Dear colleague,

The formula that links the $g$ factor of Tb$^{4+}$ ($4f^7$) to its spin-orbit constant $\zeta$ assumes that first-order perturbation theory is enough for the ground state: the $^8\mathrm S$ term acquires a little $^6\mathrm P$, and nothing further happens. I drop that assumption here, derive the first correction, and evaluate it for a model of your ion. The correction is of fourth order in $\zeta$ and has three parts. Diagonalising the two-level problem of $^8\mathrm S$ and $^6\mathrm P$ gives one of them, and the other two have the opposite sign.

### Premises and the lowest-order result

I take a free ion in the single configuration $l^{2l+1}$, with $l\ge1$, and the Hamiltonian

$$H=H_C+H_{so},\qquad H_{so}=\zeta\sum_i \mathbf l_i\cdot\mathbf s_i .$$

Angular momenta are in units of $\hbar$, and upright letters name terms. The Coulomb repulsion $H_C$ commutes with the total orbital and spin angular momenta. The term of highest spin, $S=l+\tfrac12$, has $L=0$ and $J=S$. I take it to be the lowest term and count energies from its position at $\zeta=0$.

The $g$ factor is defined by the energy linear in a weak field $B$, with the Zeeman operator $\mu_BB(L_z+2S_z)$. I work throughout with $M_J=J=S$, where $L_z+S_z=S$, so that

$$g=2-\frac{\langle L_z\rangle}{S}.\tag{1}$$

If you replace the spin factor 2 by $g_s$, this becomes $g=g_s-(g_s-1)\langle L_z\rangle/S$, and the relative corrections to the shift found below stay the same.

The unperturbed state $|0\rangle$ is the determinant in which every orbital $m$ holds one electron with spin up. Let $B_m$ move an electron from $(m,\uparrow)$ to $(m+1,\downarrow)$, for $m=-l,\dots,l-1$. Each such flip raises $M_L$ by one and lowers $M_S$ by one. Different flips involve different spin orbitals and therefore commute, and $B_m^2=0$. In this notation

$$H_{so}=\zeta\sum_i l_{zi}s_{zi}+\frac\zeta2\sum_m c_m\,(B_m+B_m^\dagger),\qquad c_m^2=l(l+1)-m(m+1).$$

We shall need four polynomial sums:

$$N\equiv\sum_m c_m^2=\tfrac23\,l(l+1)(2l+1),\qquad \sum_m c_m^2\,(m+\tfrac12)=0,$$

$$\sum_m c_m^2\,(m+\tfrac12)^2=\frac{(2l-1)(2l+3)}{20}\,N,\qquad \sum_m c_m^4=\tfrac25\,(2l^2+2l+1)\,N .$$

On $|0\rangle$ the $l_zs_z$ part gives zero, because the occupied values of $m$ add up to zero, and $B_m^\dagger$ finds no electron to flip back. Hence

$$H_{so}|0\rangle=V|\mathrm P\rangle,\qquad |\mathrm P\rangle=\frac1{\sqrt N}\sum_m c_mB_m|0\rangle,\qquad V^2=\frac{l(l+1)(2l+1)}{6}\,\zeta^2 .\tag{2}$$

To identify $|\mathrm P\rangle$, count the states with $M_S=S-1$. They have one spin-down electron and one spin-up hole, each of orbital momentum $l$, so they contain $L=0,1,\dots,2l$ once each. The $L=0$ state belongs to the ground term, which leaves one term of spin $S-1$ for each $L$ from 1 to $2l$. Now $H_{so}$ is a vector in orbital space and a vector in spin space. It conserves $J$, changes $L$ and the spin by at most one, and turns $L=0$ into $L=1$. So $|\mathrm P\rangle$ is the $J=S$ level of the single P term of spin $S-1$, and it is an eigenstate of $H_C$. I call its Coulomb energy $\Delta$.

This state has $M_L=1$, so (1) gives it $g_P=2-1/S$. With the first-order amplitude $-V/\Delta$ for $|\mathrm P\rangle$, the ground level has

$$E=-\frac{V^2}{\Delta},\qquad 2-g=(2-g_P)\frac{V^2}{\Delta^2}=\frac{V^2}{S\Delta^2}.\tag{3}$$

### Where the assumption enters

Write the unnormalised ground state as $|0\rangle+\alpha|\mathrm P\rangle+\sum_k\beta_k|k\rangle$, where the $|k\rangle$ are the other eigenstates of $H_C$ with $J=M_J=S$, at energies $\Delta_k>0$. Put $U=\langle\mathrm P|H_{so}|\mathrm P\rangle$ and $W_k=\langle k|H_{so}|\mathrm P\rangle$, with phases that make $W_k$ real. Projecting the Schrödinger equation on $|0\rangle$ and on $|\mathrm P\rangle$ gives

$$E=V\alpha,\qquad V+(\Delta+U-E)\,\alpha+\sum_kW_k\beta_k=0 .\tag{4}$$

No expansion has been made so far. The assumption enters when the second equation is cut down to $V+\Delta\alpha=0$, and again when $\langle L_z\rangle$ is set equal to $\alpha^2$, without the normalisation and without the weights $\beta_k^2$. To restore these pieces we need $U$ and the $W_k$, that is, the action of $H_{so}$ on $|\mathrm P\rangle$.

### What the P level is coupled to

In the state $B_m|0\rangle$ the sum of $l_zs_z$ is $-(m+\tfrac12)$: the missing electron contributes $-m/2$ and the added one $-(m+1)/2$. The flip operators either undo the first flip or add a second. Therefore

$$H_{so}|\mathrm P\rangle=V|0\rangle+|\chi_1\rangle+|\chi_2\rangle,$$

$$|\chi_1\rangle=-\frac{\zeta}{\sqrt N}\sum_m c_m(m+\tfrac12)B_m|0\rangle,\qquad |\chi_2\rangle=\frac{\zeta}{\sqrt N}\sum_{m<m'}c_mc_{m'}B_mB_{m'}|0\rangle .$$

The second of the four sums gives $U=\langle\mathrm P|\chi_1\rangle=0$. Thus (3) has no correction of third order in $\zeta$. The remaining sums give the norms

$$\langle\chi_1|\chi_1\rangle=\frac{(2l-1)(2l+3)}{20}\,\zeta^2,\qquad \langle\chi_2|\chi_2\rangle=\left[\frac{l(l+1)(2l+1)}{3}-\frac{2l^2+2l+1}{5}\right]\zeta^2 .$$

The selection rules allow $L\le2$ and a spin of at least $S-2$, at fixed $J=S$. This leaves two kinds of new state. One is the single D term of spin $S-1$, which I label D. The others are D terms of spin $S-2$, since that spin needs $L\ge2$ to reach $J=S$; I label them Q. For $f^7$ these are the $J=7/2$ levels of $^6\mathrm D$ and of the quartets $^4\mathrm D$.

The D level has two components, $(M_L,M_S)=(1,S-1)$ and $(2,S-2)$. Their squared Clebsch–Gordan coefficients are $(S-1)/(S+1)$ and $2/(S+1)$. A Q level cannot have $M_S=S-1$, so $|\chi_1\rangle$ is the first component of $W_D|\mathrm D\rangle$. Dividing its norm by $(S-1)/(S+1)=(2l-1)/(2l+3)$ gives $W_D^2$. What is left of the two norms is the total strength $W_Q^2=\sum_{k\in Q}W_k^2$:

$$W_D^2=\frac{(2l+3)^2}{20}\,\zeta^2,\qquad W_Q^2=\frac{(l-1)(10l^2+19l+12)}{15}\,\zeta^2 .\tag{5}$$

| Shell | $S$ | $g_P$ | $V^2/\zeta^2$ | $W_D^2/\zeta^2$ | $W_Q^2/\zeta^2$ |
|---|---|---|---|---|---|
| $p^3$ | 3/2 | 4/3 | 1 | 5/4 | 0 |
| $d^5$ | 5/2 | 8/5 | 5 | 2.45 | 6 |
| $f^7$ | 7/2 | 12/7 | 14 | 4.05 | 21.2 |

In your shell the $^6\mathrm P$ level is thus coupled more strongly to the quartets, taken together, than to the ground state.

The same components give the mean value $\lambda_k$ of $L_z$ in each level. For D it is $\lambda_D=(S+3)/(S+1)$. A Q level with $M_J=S$ has $M_L=2$, so $\lambda_Q=2$.

### The fourth-order correction

My premise is now that $\zeta$ is small enough for an expansion in $V/\Delta$ and $W_k/\Delta_k$, which I carry one step beyond (3). The projection on $|k\rangle$ reads $\Delta_k\beta_k+W_k\alpha=0$ through second order, so

$$\beta_k=\frac{VW_k}{\Delta\,\Delta_k}.$$

Levels with $W_k=0$ have amplitudes of third or higher order, and their weights do not contribute at fourth order. Put $\beta_k$ and $E=-V^2/\Delta$ into the second equation of (4), and define $r_k=\Delta/\Delta_k$. Then $\alpha=-(V/\Delta)(1+\varepsilon)$, and the first equation gives

$$E=-\frac{V^2}{\Delta}(1+\varepsilon),\qquad \varepsilon=-\frac{V^2}{\Delta^2}+\sum_k\frac{W_k^2}{\Delta^2}\,r_k .\tag{6}$$

The operator $L_z$ acts within a term and has no elements between different terms. Its mean value is therefore a weighted sum,

$$\langle L_z\rangle=\frac{\alpha^2+\sum_k\lambda_k\beta_k^2}{1+\alpha^2+\sum_k\beta_k^2}.$$

Relative to the leading value $V^2/\Delta^2$, the corrected $\alpha^2$ adds $2\varepsilon$, the denominator adds $-V^2/\Delta^2$, and each new level adds $\lambda_kW_k^2r_k^2/\Delta^2$. Through fourth order in $\zeta$,

$$2-g=\frac{V^2}{S\Delta^2}(1+\eta),\qquad \eta=-\frac{3V^2}{\Delta^2}+\sum_k\frac{W_k^2}{\Delta^2}\left(2r_k+\lambda_kr_k^2\right).\tag{7}$$

If you diagonalise $H$ in the space of $|0\rangle$ and $|\mathrm P\rangle$ alone, the weight of P comes out as

$$\frac12\left[1-\left(1+\frac{4V^2}{\Delta^2}\right)^{-1/2}\right]=\frac{V^2}{\Delta^2}\left(1-\frac{3V^2}{\Delta^2}+\dots\right).$$

This reproduces the first term of $\eta$, which I call the two-level part. It misses the D and Q parts, which are of the same order in $\zeta$ and positive. They increase the amplitude of P, and they bring orbital momentum of their own.

The parts cancel when the second flip is independent of the first, by which I mean $V^2/W_Q^2=\tfrac12$, $r_Q=\tfrac12$ and $W_D=0$. Then $\varepsilon$ is proportional to $-1+1$ and $\eta$ to $-3+3$. By (2) and (5), $W_Q^2/V^2$ tends to 2 and $W_D^2/V^2$ to zero for large $l$. For $l=3$ the first ratio is 1.51 and the second is 0.289, so the outcome has to be worked out with the term energies.

### The size for Tb$^{4+}$

For $f^7$ put $x=\zeta/\Delta$. Equations (6) and (7) become $E=-14x^2\Delta\,(1+\varepsilon)$ and $2-g=4x^2(1+\eta)$, with

$$\frac{\varepsilon}{x^2}=-14+4.05\,r_D+21.2\,\overline{r_Q},$$

$$\frac{\eta}{x^2}=-42+4.05\left(2r_D+\frac{13}{9}\,r_D^2\right)+42.4\left(\overline{r_Q}+\overline{r_Q^2}\right).\tag{8}$$

The bars are averages over the quartets with weights $W_k^2/W_Q^2$.

For the numbers I assume round parameters: $\zeta$ = 1800 cm$^{-1}$, $\Delta$ = 40000 cm$^{-1}$ and $\Delta_D$ = 48000 cm$^{-1}$, with all quartets at one assumed energy $\Delta_Q$ = 75000 cm$^{-1}$. The values that follow belong to this model ion. Its expansion parameters are $V/\Delta$ = 0.17, $|W_D|/\Delta_D$ = 0.075 and $W_Q/\Delta_Q$ = 0.11.

The lowest-order result (3) lowers the level by 1134 cm$^{-1}$ and gives $2-g$ = 0.00810, or $g$ = 1.99190. The fourth-order parts are:

| Part | $\varepsilon$ (%) | $\eta$ (%) | Change in $g$ |
|---|---|---|---|
| Two-level | -2.83 | -8.51 | 6.89 × 10⁻⁴ |
| $^6\mathrm D$ | 0.68 | 2.19 | −1.77 × 10⁻⁴ |
| $^4\mathrm D$ | 2.29 | 7.02 | −5.69 × 10⁻⁴ |
| Sum | 0.14 | 0.71 | −5.7 × 10⁻⁵ |

The level drops by a further 1.6 cm$^{-1}$, and $g$ becomes 1.99184. The net correction to $g$ is less than a tenth of the two-level part in magnitude and has the opposite sign. The quartets contribute more than three times as much to it as $^6\mathrm D$, although they lie higher.

Because the sum is a small difference, it depends strongly on the quartet energy. With other assumed values of $\Delta_Q$, and the rest unchanged, (8) gives:

| $\Delta_Q$ (cm$^{-1}$) | $\eta$ (%) | $g$ |
|---|---|---|
| 60000 | 3.22 | 1.99164 |
| 70000 | 1.39 | 1.99179 |
| 80000 | 0.12 | 1.99189 |
| 90000 | -0.80 | 1.99197 |

The correction changes sign at $\Delta_Q$ = 8.12 × 10⁴ cm$^{-1}$, so its sign cannot be stated without the quartet energy. A bound needs less. If no D or Q level lies below P, then $0<r_k\le1$, and $\eta$ increases with each $r_k$. At the assumed $x$ it therefore lies between -8.5% and +11.5%, however the quartets are distributed.

The quartet part falls steadily as $\Delta_Q$ rises and carries the sum through zero at 8.12 × 10⁴ cm$^{-1}$, while the $^6\mathrm D$ and two-level parts stay constant. The curves are $\eta$ and its three parts from (8), with all quartets at one energy and with $\zeta$ = 1800 cm$^{-1}$, $\Delta$ = 40000 cm$^{-1}$ and $\Delta_D$ = 48000 cm$^{-1}$ held fixed. Over the whole range shown, the sum lies closer to the lowest-order value $\eta=0$ than to the two-level value of -8.5%.

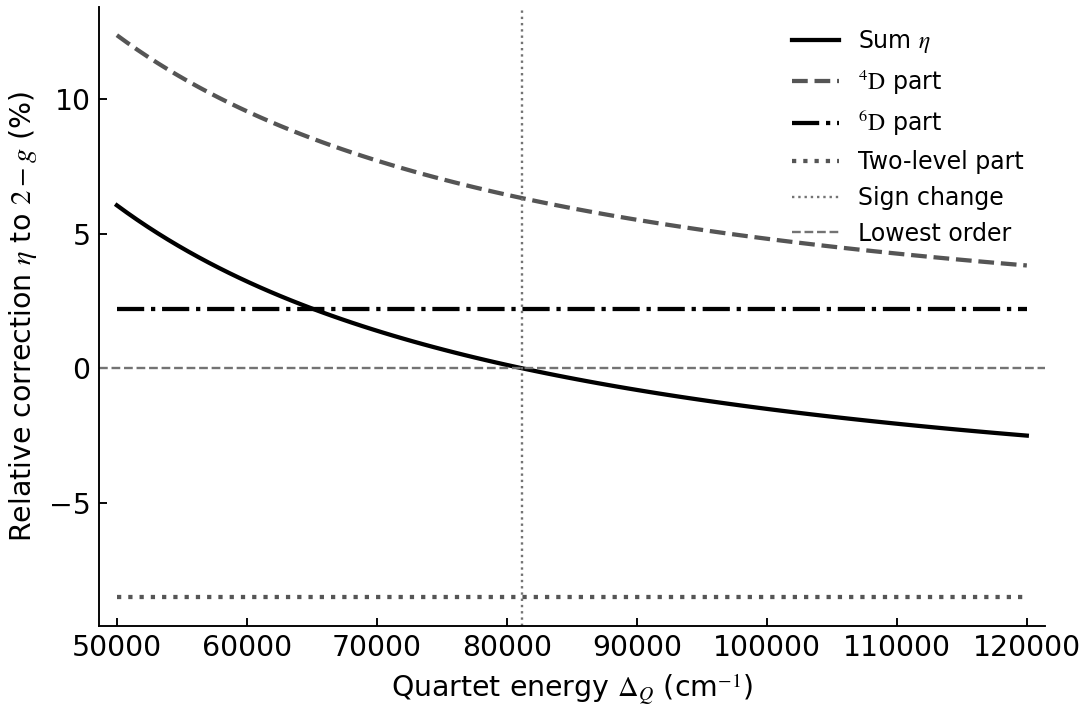

### What this means for your analysis

Suppose you extract $x$ from a value of $g$ that obeys (7). The lowest-order formula, $x=\tfrac12\sqrt{2-g}$, returns a result with the leading relative error $\eta/2$, which is 0.35% in the model. The two-level formula has instead a leading relative error of half the sum of the D and Q parts, which is 4.6%. It is the worse of the two whenever the D and Q parts together exceed $21\,x^2$, half the magnitude of the two-level part. With the assumed $\Delta$ and $\Delta_D$, that holds for any $\Delta_Q$ below 2.0 × 10⁵ cm$^{-1}$.

The same order of $\zeta$ enters if you take $\Delta$ from a spectrum, because $\Delta$ is the term separation at $\zeta=0$. The ground level and the $J=S$ level of P each move away from the other by $V^2/\Delta$, while D and Q, lying higher, push P down. To second order their spacing is $\Delta_{\rm obs}=\Delta(1+\delta)$, with

$$\delta=\frac{2V^2}{\Delta^2}-\sum_k\frac{W_k^2}{\Delta\,(\Delta_k-\Delta)}.$$

This step is an expansion in $W_k/(\Delta_k-\Delta)$, which in the model has magnitude 0.45 for $^6\mathrm D$ and 0.24 for the quartets. Substituting in (7) gives, through fourth order in $\zeta$,

$$2-g=\frac{V^2}{S\,\Delta_{\rm obs}^2}\,(1+\eta+2\delta).$$

In the model $2\delta$ is -6.7%, against 0.71% for $\eta$. For this ion, then, using the level spacing in place of the term separation changes the fourth-order term by more than the whole correction to the ground state computed at fixed $\Delta$.